\section{Dissolution time of a gas plug at the via bottom}

\subsection{System, conventions and result}

A blind via of depth $L$ and diameter $d$ is closed at the bottom and open to a liquid bath at the mouth. A gas plug of length $h(t)$ fills the bottom, and a liquid column of length $\ell(t)=L-h(t)$ stands above it. The coordinate $x$ runs from the mouth, $x=0$, down to the meniscus, $x=\ell$. The initial plug length is $h_0$, and $\ell_0=L-h_0$.

Both derivations share the following premises.
\begin{itemize}
\item The gas is ideal, consists of one species and stays at the temperature $T$. Vapour of the liquid adds nothing to the plug pressure.
\item The liquid has the pressure $P_0$ everywhere, so weight and viscous pressure drop are left out.
\item The plug fills the whole cross-section until $h=0$, and its upper face counts as flat in the volume and diffusion balances.
\item The walls and the bottom pass no gas. Transport in the liquid is one-dimensional, with a constant diffusion coefficient $D$.
\item Henry's law holds at the meniscus: the dissolved concentration equals $H$ times the gas pressure, with $H$ in mol per volume per pressure.
\item The bath holds the mouth at the concentration $sHP_0$. The saturation $s$ is thus counted relative to gas at $P_0$, and $s=1$ is a bath in equilibrium with that gas.
\end{itemize}

The contact angle $\theta$ is measured through the liquid. For $\theta<90^\circ$ the gas lies on the concave side of the meniscus and has the higher pressure. The force balance on the meniscus, $P_c\,\pi d^2/4=\pi d\,\gamma\cos\theta$ with surface tension $\gamma$, gives
\begin{equation}
P=P_0+P_c,\qquad P_c=\frac{4\gamma\cos\theta}{d}.
\label{eq:pc}
\end{equation}
The plug pressure $P$ does not depend on $h$. The plug therefore loses length, at constant molar density
\begin{equation}
n_g=\frac{P}{R_gT},
\end{equation}
where $R_g$ is the gas constant.

Two dimensionless numbers shorten the algebra:
\begin{equation}
\varphi=1-\frac{sP_0}{P_0+P_c},\qquad \beta=HR_gT\,\varphi .
\label{eq:beta}
\end{equation}
The concentration difference between meniscus and mouth is
\begin{equation}
u_i=HP-sHP_0=HP\varphi=\beta n_g .
\label{eq:ui}
\end{equation}
So $\beta$ compares the excess concentration in the liquid at the meniscus with the molar density of the gas. Dissolution requires $\beta>0$, which is the condition $s<1+P_c/P_0$.

The result to be derived is
\begin{equation}
t_0=\frac{L h_0-h_0^2/2}{D H R_g T\left[1-\dfrac{sP_0}{P_0+P_c}\right]} .
\label{eq:result}
\end{equation}

\subsection{Route 1: steady flux and a rate equation}

This route takes the concentration profile in the liquid to be, at every instant, the steady diffusion profile for the current column length. Advection by the moving liquid is left out. The concentration $c$ then obeys
\begin{equation}
D\frac{d^2c}{dx^2}=0,\qquad c(0)=sHP_0,\qquad c(\ell)=HP .
\end{equation}
Its solution is a straight line,
\begin{equation}
c(x)=sHP_0+u_i\,\frac{x}{\ell}.
\end{equation}
By Fick's law the molar flux from the meniscus towards the mouth is
\begin{equation}
J=D\frac{dc}{dx}=\frac{D u_i}{\ell}=\frac{D u_i}{L-h}.
\end{equation}
The sign is positive because $J$ is counted towards the mouth, against the direction of $x$.

The plug contains $n_g h$ moles per unit cross-section. With $n_g$ constant, the balance of gas is
\begin{equation}
n_g\frac{dh}{dt}=-\frac{D u_i}{L-h}.
\end{equation}
Inserting $u_i=\beta n_g$ removes the molar density:
\begin{equation}
(L-h)\frac{dh}{dt}=-D\beta .
\label{eq:ode}
\end{equation}

Separation of variables and integration from the initial length to zero give
\begin{equation}
\int_0^{h_0}(L-h)\,dh=D\beta\,t_0 .
\end{equation}
The integral equals $Lh_0-h_0^2/2$. Division by $D\beta$ and the definition of $\beta$ in (\ref{eq:beta}) yield (\ref{eq:result}).

Integration up to an intermediate time gives the plug length as a function of time:
\begin{equation}
h(t)=L-\sqrt{(L-h_0)^2+2D\beta t},\qquad 0\le t\le t_0 .
\label{eq:ht}
\end{equation}
The plug shortens at the speed $D\beta/(L-h)$. This speed falls as the plug shrinks, because the dissolved gas has to cross a longer column. Its final value is the fraction $(L-h_0)/L$ of its initial value.

\subsection{Route 2: a moment balance without an assumed profile}

This route keeps the transient and the advection, and it uses no form of the concentration profile. Let $u(x,t)=c-sHP_0$ be the excess over the bath concentration. The liquid has constant density, its volume is unchanged by the dissolved gas, and its velocity is uniform over the cross-section. It then follows the meniscus with the velocity $\dot\ell=-\dot h$. The column starts with the bath concentration. The full problem is
\begin{align}
&\frac{\partial u}{\partial t}+\dot\ell\,\frac{\partial u}{\partial x}=D\frac{\partial^2u}{\partial x^2},\qquad 0<x<\ell(t),\label{eq:pde}\\
&u(0,t)=0,\qquad u(\ell,t)=u_i,\qquad u(x,0)=0 .
\end{align}
The meniscus moves with the liquid, so gas crosses it by diffusion alone. The gas balance at the meniscus is
\begin{equation}
D\left.\frac{\partial u}{\partial x}\right|_{x=\ell}=n_g\dot\ell .
\label{eq:stefan}
\end{equation}

\paragraph{The balance.} Weight the excess with the distance from the mouth and define
\begin{equation}
M(t)=\int_0^{\ell}x\,u\,dx,\qquad N(t)=\int_0^{\ell}u\,dx .
\end{equation}
The upper limit moves, so Leibniz's rule together with (\ref{eq:pde}) gives
\begin{equation}
\dot M=\ell\dot\ell\,u_i+\int_0^{\ell}x\left(D\frac{\partial^2u}{\partial x^2}-\dot\ell\,\frac{\partial u}{\partial x}\right)dx .
\end{equation}
Integration by parts, with $u=0$ at the mouth, turns the two integrals into
\begin{equation}
\int_0^{\ell}x\frac{\partial^2u}{\partial x^2}dx=\ell\left.\frac{\partial u}{\partial x}\right|_{\ell}-u_i,\qquad
\int_0^{\ell}x\frac{\partial u}{\partial x}dx=\ell u_i-N .
\end{equation}
The terms $\ell\dot\ell u_i$ cancel. The meniscus condition (\ref{eq:stefan}) replaces the unknown gradient, and
\begin{equation}
\dot M=n_g\ell\dot\ell-Du_i+\dot\ell N .
\end{equation}
Since $M(0)=0$, integration over time gives the identity
\begin{equation}
D u_i\,t=\frac{n_g}{2}\left(\ell^2-\ell_0^2\right)-M(t)+\int_0^t\dot\ell N\,dt' .
\label{eq:identity}
\end{equation}

\paragraph{Bounds on the two remaining terms.} In the coordinate $y=\ell-x$, which is fixed to the liquid, (\ref{eq:pde}) becomes the plain diffusion equation $\partial u/\partial t=D\,\partial^2u/\partial y^2$. The maximum principle then places $u$ between its smallest and largest initial and boundary values:
\begin{equation}
0\le u\le u_i .
\end{equation}
The excess is largest at the meniscus, so its gradient there is not negative, and (\ref{eq:stefan}) gives $\dot\ell\ge0$. It follows that
\begin{equation}
0\le M\le\frac{u_i\ell^2}{2},\qquad 0\le\int_0^t\dot\ell N\,dt'\le\int_{\ell_0}^{\ell}u_i\ell'\,d\ell'=\frac{u_i}{2}\left(\ell^2-\ell_0^2\right).
\end{equation}

\paragraph{The time.} The plug has vanished when $\ell=L$. At that moment
\begin{equation}
\frac{L^2-\ell_0^2}{2}=\frac{L^2-(L-h_0)^2}{2}=Lh_0-\frac{h_0^2}{2}.
\end{equation}
Division of (\ref{eq:identity}) by $Du_i=D\beta n_g$ turns its first term on the right into $t_0$ of (\ref{eq:result}). The bounds on the other terms enclose the dissolution time $t_d$ of the full problem:
\begin{equation}
t_0\left(1-\beta\,\frac{L^2}{2Lh_0-h_0^2}\right)\le t_d\le t_0\,(1+\beta).
\label{eq:bounds}
\end{equation}
The upper bound also shows that the plug does vanish: as long as gas is left, $\ell<L$, and (\ref{eq:identity}) keeps the elapsed time below $t_0(1+\beta)$. For fixed $h_0/L$ both bounds tend to $t_0$ as $\beta\to0$. This is the result (\ref{eq:result}), now with a limit on its error.

\paragraph{A solvable case.} For $h_0=L$ the column starts with zero length, and the full problem has a similarity solution. With $\ell=2\lambda\sqrt{Dt}$,
\begin{equation}
u=u_i\left[1-\frac{\operatorname{erf}\!\left(y/\sqrt{4Dt}\right)}{\operatorname{erf}\lambda}\right]
\end{equation}
satisfies the diffusion equation and both boundary values. The gas balance at $y=0$ reads $Du_i/(\sqrt{\pi Dt}\,\operatorname{erf}\lambda)=n_g\lambda\sqrt{D/t}$, which fixes $\lambda$:
\begin{equation}
\sqrt{\pi}\,\lambda\operatorname{erf}\lambda=\beta .
\end{equation}
The left side has the expansion $2\lambda^2-2\lambda^4/3+\dots$, so $4\lambda^2=2\beta(1+\beta/6+\dots)$. The column reaches the length $L$ at
\begin{equation}
t_d=\frac{L^2}{4D\lambda^2}=\frac{L^2}{2D\beta}\left(1-\frac{\beta}{6}+\dots\right).
\end{equation}
The leading term is (\ref{eq:result}) at $h_0=L$, and the correction lies inside the bounds (\ref{eq:bounds}), which here are $1\pm\beta$.

\subsection{What each route assumes}

Both routes use the shared premises listed at the top. They differ in what they add.

\begin{itemize}
\item \textbf{Route 1} assumes that the profile is linear at every instant. This drops the time derivative and the advection from the transport equation. The initial concentration in the column does not enter, because the two boundary values fix the profile. For $\beta<0$, equation (\ref{eq:ode}) describes a growing plug.
\item \textbf{Route 2} assumes a column that starts at the bath concentration, a liquid velocity uniform over the cross-section, and $\beta>0$. It assumes no profile. Its outcome is the interval (\ref{eq:bounds}), which closes on $t_0$ when $\beta$ and $\beta L^2/(2Lh_0-h_0^2)$ both tend to zero.
\end{itemize}

The second condition is the stricter one, since $2Lh_0-h_0^2\le L^2$. For a short plug it becomes $\beta L/(2h_0)\ll1$: the gas that the liquid column can store must be small compared with the gas in the plug.

\subsection{Numbers for a nitrogen plug under saturated water}

The via has a diameter of 30 $\mu$m and a depth of 300 $\mu$m. The plug is initially 100 $\mu$m long, the liquid pressure is 100 kPa, the temperature is 300 K, and $s=1$. Nitrogen and water enter as a model pair with assumed parameters:
\begin{itemize}
\item surface tension $\gamma$: 0.07 N/m (assumed);
\item contact angle $\theta$: 30 degrees (assumed);
\item solubility $H$: 0.006 mol m$^{-3}$ kPa$^{-1}$ (assumed);
\item diffusion coefficient $D$: 2000 $\mu$m$^2$/s (assumed).
\end{itemize}
The times below are those of this model.

Equation (\ref{eq:pc}) gives a capillary pressure of 8.08 kPa. The bracket in (\ref{eq:result}) is then $\varphi=$ 0.0748, and $\beta=$ 0.00112. The dissolution time is
\begin{center}
$t_0=$ 186 minutes.
\end{center}
According to (\ref{eq:bounds}), the full problem gives a time at most 0.20 percent shorter and at most 0.11 percent longer.

With $s=1$ the driving difference comes from the capillary pressure alone, because $\varphi=P_c/(P_0+P_c)$. Inserting $P_c$ gives
\begin{equation}
t_0=\frac{Lh_0-h_0^2/2}{DHR_gT}\left(1+\frac{P_0d}{4\gamma\cos\theta}\right),\qquad s=1 .
\end{equation}
The first factor is the time under a gas-free bath, $s=0$. Saturation lengthens it by the factor in brackets, here 13.4. Dissolution stops at the saturation $s=1+P_c/P_0=$ 1.08.

The dissolution time $t_0$ from (\ref{eq:result}) is plotted on a logarithmic scale against the saturation $s$ for three via diameters, with $L=$ 300 $\mu$m, $h_0=$ 100 $\mu$m and the other parameters as above. The curves start together at $s=0$, where the diameter has no influence, and separate as the bath approaches saturation. At $s=1$ the widest via, which has the lowest capillary pressure, takes the longest.

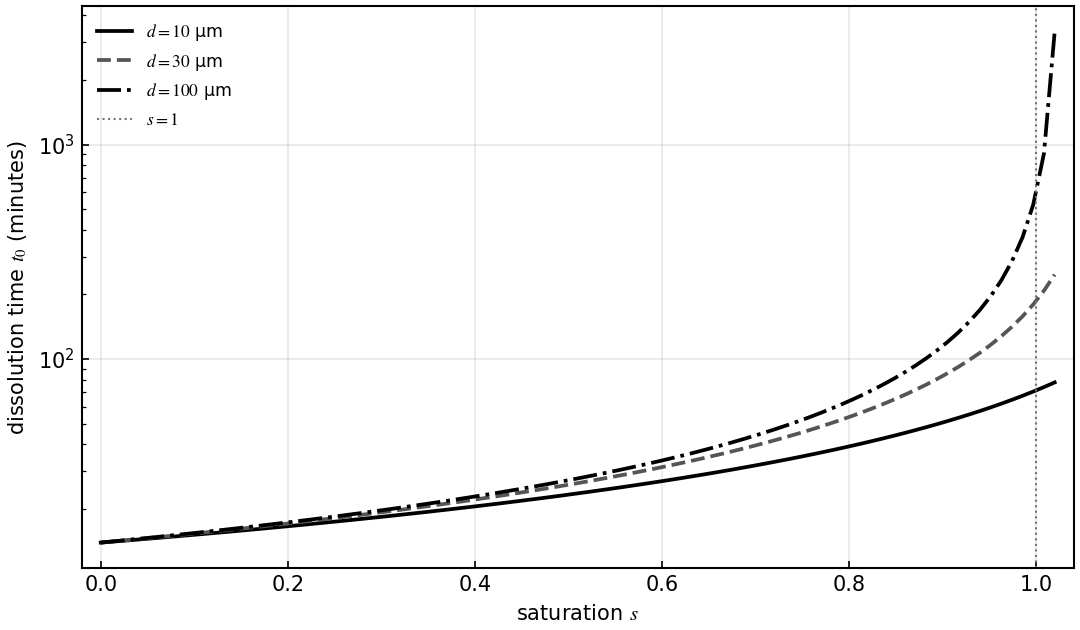

\begin{center}
\begin{tabular}{ccc}
\hline
$h_0$ ($\mu$m) & $t_0$ at $s=1$ (minutes) & $t_0$ at $s=0$ (minutes)\\
\hline
50 & 102 & 7.66\\
100 & 186 & 13.9\\
200 & 298 & 22.3\\
300 & 335 & 25.1\\
\hline
\end{tabular}
\end{center}

\paragraph{Worked case: raised liquid pressure.} The liquid pressure is raised from $P_0$ to $kP_0$ with $k>1$, before any gas dissolves, while the bath keeps the concentration $HP_0$. The capillary pressure stays the same. Isothermal compression shortens the plug to
\begin{equation}
h_k=h_0\,\frac{P_0+P_c}{kP_0+P_c}.
\end{equation}
Relative to gas at the new pressure the saturation is $1/k$, so the bracket in (\ref{eq:result}) becomes
\begin{equation}
\varphi_k=1-\frac{P_0}{kP_0+P_c}=\frac{(k-1)P_0+P_c}{kP_0+P_c}.
\end{equation}
Insertion of $h_k$ and $\varphi_k$ gives
\begin{equation}
t_k=\frac{h_0\,(L-h_k/2)}{DHR_gT}\;\frac{P_0+P_c}{(k-1)P_0+P_c}.
\end{equation}
For $k=$ 2 the plug of 100 $\mu$m is compressed to 51.9 $\mu$m and dissolves in 15.3 minutes, compared with 186 minutes at the original pressure. The time falls by the factor 12.2: the pressure step adds $(k-1)P_0$ to the driving pressure difference, which was $P_c$ before.